\section{Overlap efficiency of two aligned elliptical Gaussian modes}

\subsection{Model and result}

A lensed fibre focuses light of vacuum wavelength $\lambda$ onto the facet of a silicon nitride edge coupler. We seek the fraction of the power crossing the facet that enters the fundamental mode of the coupler. The facet is the plane $z=0$, the light travels towards $+z$, and the axes $x$ and $y$ are parallel and normal to the chip surface. Fields are complex amplitudes with the time factor $e^{-i\omega t}$. The label $j=1$ refers to the incident beam and $j=2$ to the coupler. The model has three premises.

(i) \emph{Scalar fields.} Both fields have the same frequency and the same linear polarisation. The media are non-magnetic, and the waves are treated as paraxial and weakly guided: every wave on side $j$ is assigned one real index $n_j$, so that its transverse magnetic field is $\pm n_jE/Z_0$. Here $Z_0$ is the vacuum impedance and the sign gives the direction of travel. A forward wave then carries the power
\begin{equation}
P=\frac{n_j}{2Z_0}\langle E,E\rangle,\qquad
\langle u,v\rangle=\iint u^*v\,dx\,dy .
\label{eq:power}
\end{equation}

(ii) \emph{Orthogonal modes.} The coupler is lossless and uniform along $z$ just behind the facet. By the orthogonality theorem for such a guide, its fundamental mode is orthogonal, in the inner product of Eq.~\eqref{eq:power}, to its other modes, guided or radiating.

(iii) \emph{Aligned Gaussian profiles.} In the plane of the facet the incident beam and the fundamental mode have the profiles
\begin{equation}
u_j(x,y)=N_j\exp\left(-\frac{x^2}{w_{jx}^2}-\frac{y^2}{w_{jy}^2}\right),
\label{eq:modes}
\end{equation}
with $N_j>0$ fixed by $\langle u_j,u_j\rangle=1$. The two ellipses have a common centre and parallel principal axes. The profiles are real, so the phase fronts are flat and the waist of the beam lies on the facet. Each $w$ is a field radius, at which the amplitude has fallen to $1/e$ and the intensity to $1/e^2$ of the value on the axis.

Premise (i) separates reflection from mode mismatch. Continuity of the tangential electric and magnetic fields relates the incident, reflected and transmitted amplitudes at each point of the facet by $E_i+E_r=E_t$ and $n_1(E_i-E_r)=n_2E_t$. Eliminating $E_r$ gives $E_t=2n_1E_i/(n_1+n_2)$. The transmitted field therefore keeps the profile $u_1$, and by Eq.~\eqref{eq:power} it carries the fraction
\begin{equation}
T=\frac{4n_1n_2}{(n_1+n_2)^2}
\label{eq:fresnel}
\end{equation}
of the incident power.

By premise (ii) this profile splits into a part in the fundamental mode and a remainder $g$ carried by the other modes:
\begin{equation}
u_1=\kappa u_2+g,\qquad \langle u_2,g\rangle=0 .
\label{eq:split}
\end{equation}
The cross terms drop out of the norm, leaving $1=|\kappa|^2+\langle g,g\rangle$. We define the overlap efficiency as $\eta=|\kappa|^2$, so that the guided fraction of the incident power is $T\eta$. The result to be derived is
\begin{equation}
\boxed{\;\eta=\frac{4\,w_{1x}w_{2x}\,w_{1y}w_{2y}}
{(w_{1x}^2+w_{2x}^2)(w_{1y}^2+w_{2y}^2)}\;}
\label{eq:result}
\end{equation}
together with the fact that the loss $1-\eta$ is of second order in a small mismatch of the radii.

\subsection{First derivation: projection and direct integration}

The first method isolates $\kappa$ by projection and evaluates the resulting integral. Taking the inner product of Eq.~\eqref{eq:split} with $u_2$ removes the remainder and leaves
\begin{equation}
\kappa=\langle u_2,u_1\rangle=\iint u_2^*\,u_1\,dx\,dy .
\label{eq:overlap}
\end{equation}

Both this integral and the normalisation integrals reduce to $G(\alpha)=\int_{-\infty}^{\infty}e^{-\alpha x^2}dx$ with $\alpha>0$. Writing its square as an integral over the plane and changing to the polar radius $R$, we find
\begin{equation}
G(\alpha)^2=2\pi\int_0^\infty e^{-\alpha R^2}R\,dR=\frac{\pi}{\alpha},
\qquad G(\alpha)=\sqrt{\frac{\pi}{\alpha}} .
\label{eq:gauss}
\end{equation}
The intensity $u_j^2$ has twice the exponent of the field. The condition of unit norm thus reads
\begin{equation}
1=N_j^2\,G\!\left(\frac{2}{w_{jx}^2}\right)G\!\left(\frac{2}{w_{jy}^2}\right)
=N_j^2\,\frac{\pi w_{jx}w_{jy}}{2},
\end{equation}
and the product of the two normalisation constants is
\begin{equation}
N_1N_2=\frac{2}{\pi\sqrt{w_{1x}w_{1y}w_{2x}w_{2y}}} .
\label{eq:norms}
\end{equation}

Since the ellipses share their centre and axes, the product $u_2u_1$ is again a Gaussian, $N_1N_2\exp(-\alpha_xx^2-\alpha_yy^2)$, whose exponent is the sum of the two exponents. For the $x$ direction,
\begin{equation}
\alpha_x=\frac{1}{w_{1x}^2}+\frac{1}{w_{2x}^2},\qquad
G(\alpha_x)=\frac{\sqrt{\pi}\,w_{1x}w_{2x}}{\sqrt{w_{1x}^2+w_{2x}^2}},
\label{eq:alphax}
\end{equation}
and the same relations hold with $y$ in place of $x$. The double integral factorises into $\kappa=N_1N_2\,G(\alpha_x)G(\alpha_y)$. On inserting Eqs.~\eqref{eq:norms} and \eqref{eq:alphax} the factors of $\pi$ cancel:
\begin{equation}
\kappa=\frac{2\sqrt{w_{1x}w_{2x}w_{1y}w_{2y}}}
{\sqrt{(w_{1x}^2+w_{2x}^2)(w_{1y}^2+w_{2y}^2)}} .
\end{equation}
The amplitude is real and positive, and its square is Eq.~\eqref{eq:result}. The efficiency is a product of one factor for each axis,
\begin{equation}
\eta=\eta_x\eta_y,\qquad
\eta_x=\frac{2w_{1x}w_{2x}}{w_{1x}^2+w_{2x}^2},\qquad
\eta_y=\frac{2w_{1y}w_{2y}}{w_{1y}^2+w_{2y}^2}.
\label{eq:factors}
\end{equation}

To find the effect of a small mismatch, put $w_{1x}=w_{2x}(1+\delta_x)$ and likewise for $y$. Subtracting $\eta_x$ from unity completes a square in the numerator:
\begin{equation}
1-\eta_x=\frac{(w_{1x}-w_{2x})^2}{w_{1x}^2+w_{2x}^2}
=\frac{\delta_x^2}{2+2\delta_x+\delta_x^2}.
\label{eq:deficit}
\end{equation}
Hence $\eta\le1$, with equality if and only if the radii agree on both axes. Expanding the two factors and multiplying them gives
\begin{equation}
\eta=1-\tfrac12\left(\delta_x^2+\delta_y^2\right)+O(\delta^3),
\label{eq:second}
\end{equation}
where $\delta$ is the larger of $|\delta_x|$ and $|\delta_y|$. There is no linear term, so the loss is of second order in the mismatch.

\subsection{Second derivation: ladder operators and power balance}

The second method evaluates no Gaussian integral and does not need the constants $N_j$. It finds the ratios of all coefficients in an expansion of the incident field from an operator identity, and then fixes their size by requiring that the powers add up to the total.

Each profile in Eq.~\eqref{eq:modes} is a function of $x$ times a function of $y$, and each of these factors can be given unit norm. We treat the $x$ direction first and drop the axis label. The factor $f_j(x)\propto\exp(-x^2/w_j^2)$ obeys $f_j'=-2xf_j/w_j^2$, which we write as
\begin{equation}
a_jf_j=0,\qquad
a_j=\frac{x}{w_j}+\frac{w_j}{2}\frac{d}{dx},\qquad
a_j^\dagger=\frac{x}{w_j}-\frac{w_j}{2}\frac{d}{dx}.
\label{eq:ladder}
\end{equation}
Integration by parts shows that $a_j^\dagger$ is the adjoint of $a_j$ on smooth, rapidly decaying functions. From $[d/dx,x]=1$ it follows that $[a_j,a_j^\dagger]=1$, the commutation rule of the harmonic oscillator.

Starting from the receiving profile $\varphi_0=f_2$, define $\varphi_m=(a_2^\dagger)^m\varphi_0/\sqrt{m!}$. The commutation rule gives
\begin{equation}
a_2\varphi_m=\sqrt{m}\,\varphi_{m-1},\qquad
a_2^\dagger\varphi_m=\sqrt{m+1}\,\varphi_{m+1}.
\label{eq:steps}
\end{equation}
These are the Hermite--Gauss functions
\begin{equation}
\varphi_m(x)=\frac{H_m(\sqrt2\,x/w_2)}{\sqrt{2^m m!}}\,f_2(x),
\label{eq:hg}
\end{equation}
where $H_m$ is the Hermite polynomial with leading coefficient $2^m$. They form a complete orthonormal set in the space of square-integrable functions. The incident profile can therefore be expanded in them, and Parseval's theorem expresses the power balance:
\begin{equation}
f_1=\sum_{m=0}^\infty c_m\varphi_m,\qquad
\sum_{m=0}^\infty|c_m|^2=1 .
\label{eq:parseval}
\end{equation}

The condition $a_1f_1=0$ determines the $c_m$ up to a common factor once $a_1$ is written in terms of the operators of the receiving mode. Equation~\eqref{eq:ladder} with $j=2$ gives $x=w_2(a_2+a_2^\dagger)/2$ and $d/dx=(a_2-a_2^\dagger)/w_2$. Substituting these into $a_1$,
\begin{equation}
a_1=\frac{w_2}{2w_1}(a_2+a_2^\dagger)+\frac{w_1}{2w_2}(a_2-a_2^\dagger)
=a_2\cosh r-a_2^\dagger\sinh r ,
\label{eq:mix}
\end{equation}
where we have introduced the logarithmic mismatch $r$ and, for later use, its hyperbolic tangent:
\begin{equation}
r=\ln\frac{w_1}{w_2},\qquad
\tau=\tanh r=\frac{w_1^2-w_2^2}{w_1^2+w_2^2}.
\label{eq:rtau}
\end{equation}
For any two positive radii, $|\tau|<1$.

Take the inner product of $a_1f_1=0$ with $\varphi_m$, move the operators onto $\varphi_m$ by taking adjoints, and apply Eq.~\eqref{eq:steps}. This yields the recurrence
\begin{equation}
\sqrt{m+1}\,c_{m+1}\cosh r=\sqrt{m}\,c_{m-1}\sinh r .
\label{eq:recurrence}
\end{equation}
At $m=0$ the right side is absent, so $c_1=0$, and then every odd coefficient vanishes. At $m=2p+1$ the recurrence reads $c_{2p+2}=\tau\sqrt{(2p+1)/(2p+2)}\;c_{2p}$. Its solution is
\begin{equation}
c_{2p}=\sqrt{b_p}\,\tau^p c_0,\qquad
b_p=\frac{1}{4^p}\binom{2p}{p},
\label{eq:coeffs}
\end{equation}
because these $b_p$ satisfy $b_0=1$ and $(2p+2)b_{p+1}=(2p+1)b_p$. In particular $b_1=1/2$ and $b_2=3/8$.

The power balance \eqref{eq:parseval} now becomes $|c_0|^2S(\tau^2)=1$ with $S(\xi)=\sum_{p\ge0}b_p\xi^p$. Since $0<b_p\le1$, this series converges for $|\xi|<1$ and may be differentiated term by term there. Multiplying the recurrence for $b_p$ by $\xi^p$ and summing over $p$ gives $2S'=2\xi S'+S$. With $S(0)=1$ the solution is
\begin{equation}
S(\xi)=\frac{1}{\sqrt{1-\xi}} .
\end{equation}
The fraction of the power in the lowest function is therefore
\begin{equation}
|c_0|^2=\sqrt{1-\tau^2}=\frac{1}{\cosh r}=\frac{2w_1w_2}{w_1^2+w_2^2}.
\label{eq:c0}
\end{equation}

The same steps along $y$ give functions $\psi_l(y)$ and coefficients $d_l$. Restoring the axis labels, we have $u_1=\sum_{m,l}c_md_l\,\varphi_m(x)\psi_l(y)$. The product $\varphi_0\psi_0$ is $u_2$, and every other product is orthogonal to it. The expansion thus has the form of Eq.~\eqref{eq:split} with $\kappa=c_0d_0$, and
\begin{equation}
\eta=|c_0|^2|d_0|^2=\frac{1}{\cosh r_x\,\cosh r_y}.
\label{eq:sech}
\end{equation}
By the last equality in Eq.~\eqref{eq:c0}, this is Eq.~\eqref{eq:result} again.

The expansion also resolves the rejected power. The component of orders $(2p,2q)$ holds the fraction
\begin{equation}
F_{2p,2q}=|c_{2p}d_{2q}|^2=\eta\,b_pb_q\,\tau_x^{2p}\tau_y^{2q}
\label{eq:fractions}
\end{equation}
of the transmitted power. For a small mismatch $\tau_x=\delta_x+O(\delta_x^2)$, and likewise for $y$. The components $(2,0)$ and $(0,2)$ then have amplitudes of first order and hold the fractions $\delta_x^2/2$ and $\delta_y^2/2$ to leading order, while all higher components together hold a fraction of fourth order. Their sum reproduces Eq.~\eqref{eq:second}. The loss is quadratic because the first-order change of a normalised profile is orthogonal to that profile, and power is quadratic in amplitude.

\subsection{What each route assumes}

Both routes rest on premises (i) and (ii), which supply the expression for the power, the unchanged profile behind the facet and the decomposition \eqref{eq:split}. Their agreement checks the mathematics within this model and is no test of those shared premises. Neither route assumes a small mismatch in reaching Eq.~\eqref{eq:result}; smallness enters in the expansion \eqref{eq:second}. The routes differ in the point at which they use premise (iii) and in what they need to know about the remainder $g$.

\paragraph{The integral route.}
The projection \eqref{eq:overlap} needs two normalised profiles and the orthogonality of $g$ to one mode. It needs no basis for $g$, and it holds for profiles of any shape. Premise (iii) enters when the integral is evaluated. Parallel principal axes exclude a term in $xy$ from the exponent, so that the integral factorises. The common centre excludes terms linear in $x$ and $y$. Flat phase fronts make $\alpha_x$ and $\alpha_y$ real.

The role of the last condition follows from the same integral. Let the waist, with radii $w_{1x}$ and $w_{1y}$, lie a distance $\zeta$ in front of the facet, and put $k=2\pi n_1/\lambda$. With the carrier $e^{ik\zeta}$ removed, the $x$ factor of the beam obeys the paraxial equation $2ik\,\partial_\zeta f_1+\partial_x^2f_1=0$. Substitution confirms that the solution starting from the normalised waist profile is
\begin{equation}
f_1=\left(\frac{2}{\pi}\right)^{1/4}\sqrt{\frac{w_{1x}}{Q}}\;e^{-x^2/Q},
\qquad Q=w_{1x}^2+\frac{2i\zeta}{k}.
\end{equation}
Equation~\eqref{eq:gauss} extends by analytic continuation to complex $\alpha$ with positive real part. With $\alpha=1/Q+1/w_{2x}^2$ the overlap along $x$ is $[2w_{1x}w_{2x}/(Q+w_{2x}^2)]^{1/2}$, whose squared modulus is
\begin{equation}
\eta_x(\zeta)=\frac{2w_{1x}w_{2x}}
{\sqrt{(w_{1x}^2+w_{2x}^2)^2+(\lambda\zeta/\pi n_1)^2}} .
\label{eq:defocus}
\end{equation}
The $y$ factor has the same form. Both are largest at $\zeta=0$, so Eq.~\eqref{eq:result} is the maximum over the position of the waist. At that position the wavelength drops out, apart from its influence on the radii themselves.

\paragraph{The operator route.}
This route uses the Gaussian shape in its first step: each profile must be annihilated by an operator linear in $x$ and $d/dx$. Parallel axes allow the two directions to be treated separately, and flat phase fronts make the coefficients in Eq.~\eqref{eq:mix} real. The common centre keeps a constant term out of that equation. A beam displaced by $x_0$ would add $-x_0/w_{1x}$ to $a_1$, giving $c_1\cosh r_x=(x_0/w_{1x})c_0$, and the odd orders would no longer vanish.

The route further needs the completeness of the Hermite--Gauss functions. With orthonormality alone, Bessel's inequality would replace Parseval's theorem, and Eq.~\eqref{eq:c0} would become the upper bound $|c_0|^2\le1/\cosh r$. It does not assume that the higher functions are modes of the coupler. They serve as a basis for $g$, and Eq.~\eqref{eq:fractions} describes the rejected field in that basis at the facet. Finally, the power balance fixes the modulus of $\kappa$ and leaves its phase open. The integral route supplies that phase, while the operator route supplies the composition of the remainder.

\subsection{Consequences for a model edge coupler}

Define the mismatch loss in decibels as $L=-10\log_{10}\eta$. By Eq.~\eqref{eq:sech} it is a sum over the two axes,
\begin{equation}
L=\frac{10}{\ln10}\left(\ln\cosh r_x+\ln\cosh r_y\right).
\end{equation}
It is even in each $r$, so a radius too large by a given factor costs as much as one too small by that factor. For $r\ge0$ the derivative $1-\tanh^2r$ of $\tanh r$ is at most unity, whence $\tanh r\le r$. That derivative is then at least $1-r^2$, whence $\tanh r\ge r-r^3/3$. Integrating both inequalities and using the evenness gives, for all real $r$,
\begin{equation}
\frac{r^2}{2}-\frac{r^4}{12}\le\ln\cosh r\le\frac{r^2}{2}.
\label{eq:bounds}
\end{equation}
The quadratic law in $r$ is thus an upper bound on $L$, with an error bounded by the quartic term.

The product formula for hyperbolic cosines turns Eq.~\eqref{eq:sech} into
\begin{equation}
\eta=\frac{2}{\cosh(r_x+r_y)+\cosh(r_x-r_y)} .
\end{equation}
Here $r_x+r_y$ is the logarithm of the ratio of the mode areas, and $r_x-r_y$ is the logarithm of the ratio of their aspect ratios. For a circular beam, $w_{1x}=w_{1y}=w_1$, the second term is fixed by the aspect ratio $\rho=w_{2x}/w_{2y}$ of the coupler mode. The first term is smallest when the areas agree, so the best radius and efficiency are
\begin{equation}
w_1^{\mathrm{opt}}=\sqrt{w_{2x}w_{2y}},\qquad
\eta_{\max}=\frac{4\rho}{(1+\rho)^2}.
\label{eq:optimum}
\end{equation}

Consider a model of the lensed fibre and nitride coupler at $\lambda=1310$~nm. We assume a circular waist of radius $w_1=2.0~\mu$m, coupler radii $w_{2x}=1.5~\mu$m and $w_{2y}=1.0~\mu$m, and indices $n_1=1$ and $n_2=1.5$. All five are assumed parameters, and the numbers below belong to this model.

Equation~\eqref{eq:factors} gives $\eta_x=0.960$ and $\eta_y=0.800$, so the vertical mismatch causes the larger part of the loss. Their product is $\eta=0.768$, or $L=1.146$~dB, between the bounds 1.137~dB and 1.223~dB from Eq.~\eqref{eq:bounds}. The facet transmits $T=0.960$, and the guided fraction of the incident power is $T\eta=0.737$.

The parameters of the operator route are $\tau_x=0.28$ and $\tau_y=0.60$. The table lists the power fractions $F_{m,l}$ of several components, in percent, found in two ways: by integrating the incident profile against the functions \eqref{eq:hg}, and from the recurrence through Eq.~\eqref{eq:fractions}.

\begin{center}
\begin{tabular}{ccc}
\hline
Orders $(m,l)$ & Integration & Recurrence\\
\hline
$(0,0)$ & 76.80 & 76.80 \\
$(2,0)$ & 3.01 & 3.01 \\
$(0,2)$ & 13.82 & 13.82 \\
$(2,2)$ & 0.54 & 0.54 \\
$(0,4)$ & 3.73 & 3.73 \\
\hline
\end{tabular}
\end{center}

Moving the waist to $\zeta=5.0~\mu$m in front of the facet lowers the overlap efficiency to 0.672, by Eq.~\eqref{eq:defocus} and its counterpart for $y$. With the waist on the facet, Eq.~\eqref{eq:optimum} gives a best circular radius of 1.22~$\mu$m and $\eta_{\max}=0.960$. The remaining 0.177~dB is due to the ellipticity of the coupler mode. An elliptical beam of the same aspect ratio as that mode, with both radii too large by $\delta_x=\delta_y=0.1$, loses 0.90 percent of the transmitted power, against 1.00 percent from the second-order term of Eq.~\eqref{eq:second}.

A circular beam cannot match both axes of the coupler at once: plotted against the radius $w_1$, with the waist on the facet, $\eta_y$ reaches unity at $w_{2y}=1.0~\mu$m and $\eta_x$ at $w_{2x}=1.5~\mu$m. Their product $\eta$ peaks where the two factors cross, at $w_1^{\mathrm{opt}}=1.22~\mu$m, and there touches the horizontal line $\eta_{\max}=0.960$. The assumed radius of 2.0~$\mu$m lies on the falling side of this peak, at $\eta=0.768$.

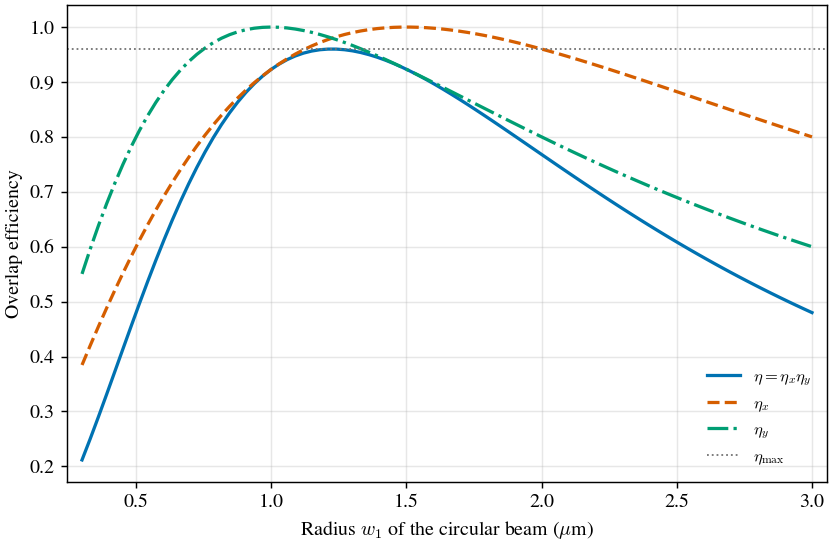

